Ratios of 1/Z coefficients: does the two-electron series converge at Z = 1?

A donor in a doped semiconductor that binds a second electron is a two-electron problem with charge number Z = 1. So is the ion H⁻. Both energies can be expanded in powers of 1/Z, and the problems below determine from the coefficients for which Z the expansion converges.

Conventions. λ = 1/Z is the expansion parameter, Eₙ is the dimensionless coefficient of λⁿ, and rₙ = Eₙ/Eₙ₋₁ is the coefficient ratio. λ* > 0 is the position of the singularity nearest to λ = 0, and s = 1/λ*. O(n⁻ᵏ) denotes a term whose size is at most a constant times n⁻ᵏ for large n.

PROBLEM 1. One series for the donor and the ion

Two electrons of mass m move around a fixed charge Zq in a medium of permittivity ε. For the donor, m is an isotropic effective mass of a single band minimum and ε is the static permittivity of the crystal. For the ion, m is the free-electron mass and ε is the vacuum permittivity. Show that the scaled energy depends on λ alone, and find E₀ and E₁ for the 1s² ground state.

Solution

The Hamiltonian is

H = Σᵢ [−(ħ²/2m)∇ᵢ² − Zq²/(4πε rᵢ)] + q²/(4πε r₁₂), with i = 1, 2.

Define the length a = 4πεħ²/(mq²) and the energy E_h = ħ²/(ma²) = q²/(4πεa). Measure positions in units of a/Z, so that r = aρ/Z. The kinetic energy and the attraction then both carry the factor Z²E_h, while the repulsion carries ZE_h. Division by Z²E_h gives

H/(Z²E_h) = Σᵢ [−½∇ᵢ² − 1/ρᵢ] + λ/ρ₁₂.

The material constants have moved into E_h. The scaled ground-state energy is therefore one function for both systems,

W(λ) = E/(Z²E_h) = E₀ + E₁λ + E₂λ² + …

At λ = 0 each electron occupies the orbital e^(−ρ)/√π with energy −1/2, so E₀ = −1.

The first coefficient is the mean repulsion of two such clouds. One cloud has the density e^(−2ρ)/π and produces the potential

Φ(ρ) = 1/ρ − (1 + 1/ρ)e^(−2ρ),

which satisfies ∇²Φ = −4e^(−2ρ), is finite at the origin and vanishes at infinity. Averaging it over the other cloud gives

E₁ = 4∫₀^∞ ρ² e^(−2ρ) Φ(ρ) dρ = 4(1/4 − 3/32) = 5/8.

At Z = 1 the sum through first order is −1 + 5/8 = −3/8. A neutral donor with the second electron at rest far away has the scaled energy −1/2, which is lower. The first two terms therefore do not show binding, and the question passes to the higher coefficients. Their sum has a meaning as a convergent series at λ = 1 if λ = 1 lies inside the radius of convergence.

PROBLEM 2. The coefficients of a pure power

Let x = λ/λ* and let f(x) = (1 − x)^p, with p real and not equal to 0, 1, 2, … Find the ratio of successive coefficients of f and their behaviour at large n.

Solution

Write f = Σ cₙxⁿ with c₀ = 1. Differentiation gives

(1 − x)f′ = −p f.

Compare the coefficients of xⁿ⁻¹ on both sides:

n cₙ − (n − 1)cₙ₋₁ = −p cₙ₋₁.

Hence

cₙ/cₙ₋₁ = (n − 1 − p)/n = 1 − (p + 1)/n.

For the pure power this holds at every n ≥ 1 for which cₙ₋₁ ≠ 0. The excluded exponents are those for which the numerator reaches zero and the series stops.

Repeated use of the ratio, starting from c₀ = 1, gives

cₙ = Γ(n − p)/[Γ(−p) n!].

Stirling's formula gives Γ(n − p)/Γ(n + 1) → n^(−p−1), in the sense that the quotient of the two sides tends to 1. Thus

cₙ ≈ n^(−p−1)/Γ(−p) for large n.

In terms of λ the coefficient is cₙ(λ*)⁻ⁿ. The position of the singularity sets the geometric factor, and its exponent sets the power of n. Since (λ* − λ)^p = (λ*)^p (1 − x)^p, the function (λ* − λ)^p has the same ratios.

PROBLEM 3. Darboux's result for a function with a background

The energy function need not be a pure power. Assume that

W = A(x)(1 − x)^p + B(x),

where A and B are analytic in a disc |x| < D with D > 1, A(1) ≠ 0, and p is as in Problem 2. Show that the limit and the 1/n term of rₙ are those of the pure power, and deduce the radius of convergence.

Solution

Background. Choose a radius D′ with 1 < D′ < D. Cauchy's estimate bounds the coefficients of B by a constant times D′⁻ⁿ. Relative to n^(−p−1) this falls faster than any power of 1/n.

Smooth factor. Expand A about the singular point:

A(x) = α₀ + α₁(1 − x) + … + α_(K−1)(1 − x)^(K−1) + (1 − x)^K g(x),

with α₀ = A(1) and g analytic in |x| < D. The α₁ term needs the coefficients of (1 − x)^(p+1). Since this function is (1 − x) times f, its coefficient is

cₙ − cₙ₋₁ = cₙ[1 − n/(n − 1 − p)] = −cₙ(p + 1)/(n − 1 − p).

Each extra factor (1 − x) lowers the coefficient by one power of n in this way, or makes it vanish at large n.

Remainder. Choose an integer m ≥ p + 4 with m ≥ 1, and then K > m − p. The function (1 − x)^(p+K) g(x) has m continuous derivatives on the circle |x| = 1. Its nth coefficient is a Fourier integral over that circle, and m integrations by parts bound it by a constant times n⁻ᵐ. Relative to cₙ this is O(n⁻³).

Collecting the parts gives

Eₙ = α₀cₙ(λ*)⁻ⁿ [1 + a₁/n + a₂/n² + O(n⁻³)], with a₁ = −(p + 1)α₁/α₀.

In the ratio of two successive coefficients, a₁/n − a₁/(n − 1) equals −a₁/n² + O(n⁻³). The smooth factor therefore enters rₙ at order 1/n²:

rₙ = s[1 − (p + 1)/n + β/n² + O(n⁻³)], with s = 1/λ* and β = (p + 1)α₁/α₀.

The limit of rₙ is s. By the ratio test the series converges for |λ| < λ* and diverges for |λ| > λ*. For positive charge numbers this means convergence for Z > s and divergence for Z < s.

PROBLEM 4. Removing the slope from a finite set of ratios

At finite order the term (p + 1)/n separates rₙ from its limit. Construct from two successive ratios an estimate of s that does not contain p to this order. Test it on the assumed model function G(x) = (2 − x)√(1 − x).

Solution

Plotted against 1/n, the leading form s[1 − (p + 1)/n] is a straight line with intercept s at 1/n = 0. The line through the points n and n − 1 has the intercept

Iₙ = n rₙ − (n − 1)rₙ₋₁.

Insert the result of Problem 3. The terms with p + 1 cancel, and

Iₙ = s + O(n⁻²).

The raw ratio differs from s by a term of order 1/n. The exponent follows from the slope of the same line:

p + 1 ≈ n(n − 1)(rₙ − rₙ₋₁)/Iₙ.

The model function has p = 1/2. Because 2 − x = 1 + (1 − x), it also has α₀ = α₁ = 1. With the formula for the α₁ term, its ratios in the variable x, where s = 1, obey

n rₙ = n − 3/2 + (3/2)/(n − 4) for n ≥ 5,

and therefore, for n ≥ 6,

Iₙ = 1 − (3/2)/[(n − 4)(n − 5)].

Values for the model:

n = 10: raw ratio 0.8750, intercept 0.9500
n = 20: raw ratio 0.9297, intercept 0.9938
n = 40: raw ratio 0.9635, intercept 0.9988

The limit of both columns is 1. At order 20 the raw ratio misses it by 7.0 percent and the intercept by 0.62 percent. Both lie below the limit here, so their reciprocals overestimate the radius of convergence of the model.

The intercepts Iₙ level off close to the limit 1, while the raw ratios rₙ are still climbing towards it along the straight line of the leading form. Both are plotted against 1/n for the model function G(x), with p = 1/2 and s = 1, from n = 10 to n = 40.

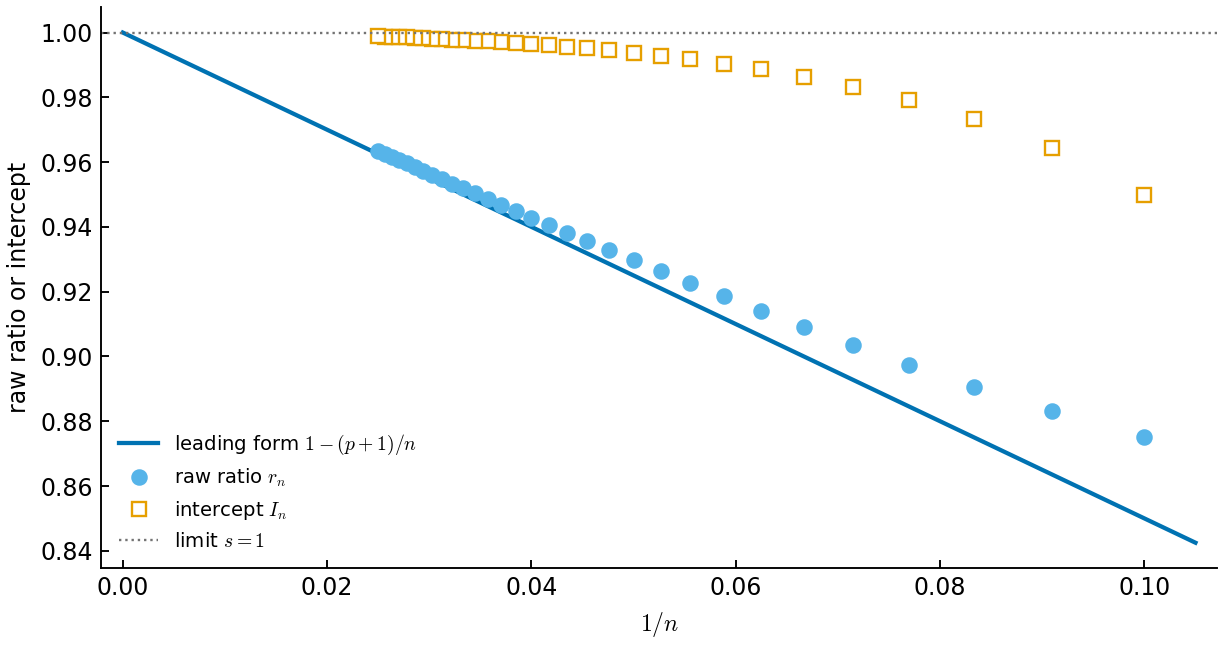

PROBLEM 5. What a finite set of coefficients can and cannot decide

(a) Do the coefficients through order 20 determine the radius of convergence without a further premise? (b) Suppose that 0 ≤ rₙ ≤ s for every n > N, and that 0 < sλ < 1. Bound the sum of all terms beyond order N.

Solution

(a) They do not. Take a series with radius of convergence λ* > 1/2 and add to it

Σ (2λ)ⁿ, summed over n > 20.

Every coefficient through order 20 stays the same, but the added series has radius 1/2, and so has the total. The step from a finite list to a radius therefore uses a premise about the function. Here it is the singular form of Problem 3, together with the assumption that the extrapolated intercept represents its limit s.

(b) Each term beyond order N is at most sλ times the preceding one in size. The terms are thus bounded by a geometric series:

|Σ Eₙλⁿ over n > N| ≤ |E_N|λᴺ [sλ + (sλ)² + …] = |E_N|λᴺ · sλ/(1 − sλ).

The factor T = sλ/(1 − sλ) converts the last computed term into a bound on everything omitted. The same premise shows how fast single terms shrink. After M further orders a term has fallen at least tenfold if (sλ)ᴹ ≤ 1/10, that is, if

M ≥ ln 10/[−ln(sλ)].

For p > −1 the result of Problem 3 gives 0 < rₙ < s from some order onward. Using the bound from N = 20 assumes that this order has been reached.

PROBLEM 6. The 1s² series at Z = 1

The coefficients of the 1s² series up to order 20 have been extrapolated as in Problem 4. The apparent intercept is given as 1/λ* = 0.894. A second given reading, from higher orders, is λ* = 1.098. Decide whether the series converges for the negatively charged donor and for H⁻, and find how strongly the conclusion depends on the reading. Compare the rate with that for Li⁺, where Z = 3.

Solution

Radius. The order-20 intercept gives

λ* = 1/0.894 = 1.119.

The donor with two electrons and H⁻ both have Z = 1, hence λ = 1. This is smaller than λ*, so under the premises of Problem 3 the series converges for both. In terms of charge, the series converges for Z > 0.894, a range that contains every whole number Z ≥ 1.

Second reading. The higher orders give s = 1/1.098 = 0.911, and again λ = 1 lies inside. Between the two readings λ* moves by 0.021, while the distance from the smaller value to λ = 1 is 0.098. The shift is smaller than the remaining distance, and both readings lead to the same decision.

Intercept or raw ratio. The number 0.894 is an intercept, and the decision depends on this. Suppose that the same number were the raw ratio r₂₀. The leading form would then give

s = 0.894/[1 − (p + 1)/20].

For −1 < p < 19 this is below 1 if p + 1 < 20(1 − 0.894) = 2.12, that is, if p < 1.12. A raw ratio below 1 would thus leave the question open until p is known. The intercept has the slope already removed and needs no value of p.

Rate. Problem 5 supplies the tail factor T and the value M = ln 10/[−ln(sλ)]. Rounded up to a whole number, M is a number of further orders that suffices for a tenfold reduction of a term.

Z = 1, order-20 reading: sλ = 0.894, T = 8.43, M = 20.5
Z = 1, higher-order reading: sλ = 0.911, T = 10.2, M = 24.6
Z = 3, order-20 reading: sλ = 0.298, T = 0.425, M = 1.90
Z = 3, higher-order reading: sλ = 0.304, T = 0.436, M = 1.93

At Z = 1 the bound on the omitted sum is several times the last computed term. A small last term is therefore not by itself a bound on the error. At Z = 3 the omitted sum is smaller than the last term.

Result. If W(λ) has its nearest singularity at λ* > 0 with the form of Problem 3, then

Eₙ/Eₙ₋₁ = (1/λ*)[1 − (p + 1)/n + O(n⁻²)],

and λ* is the radius of convergence. With the given readings λ* = 1.119 and λ* = 1.098, the 1/Z series of the 1s² state converges at Z = 1, for H⁻ and for the effective-mass donor that holds two electrons.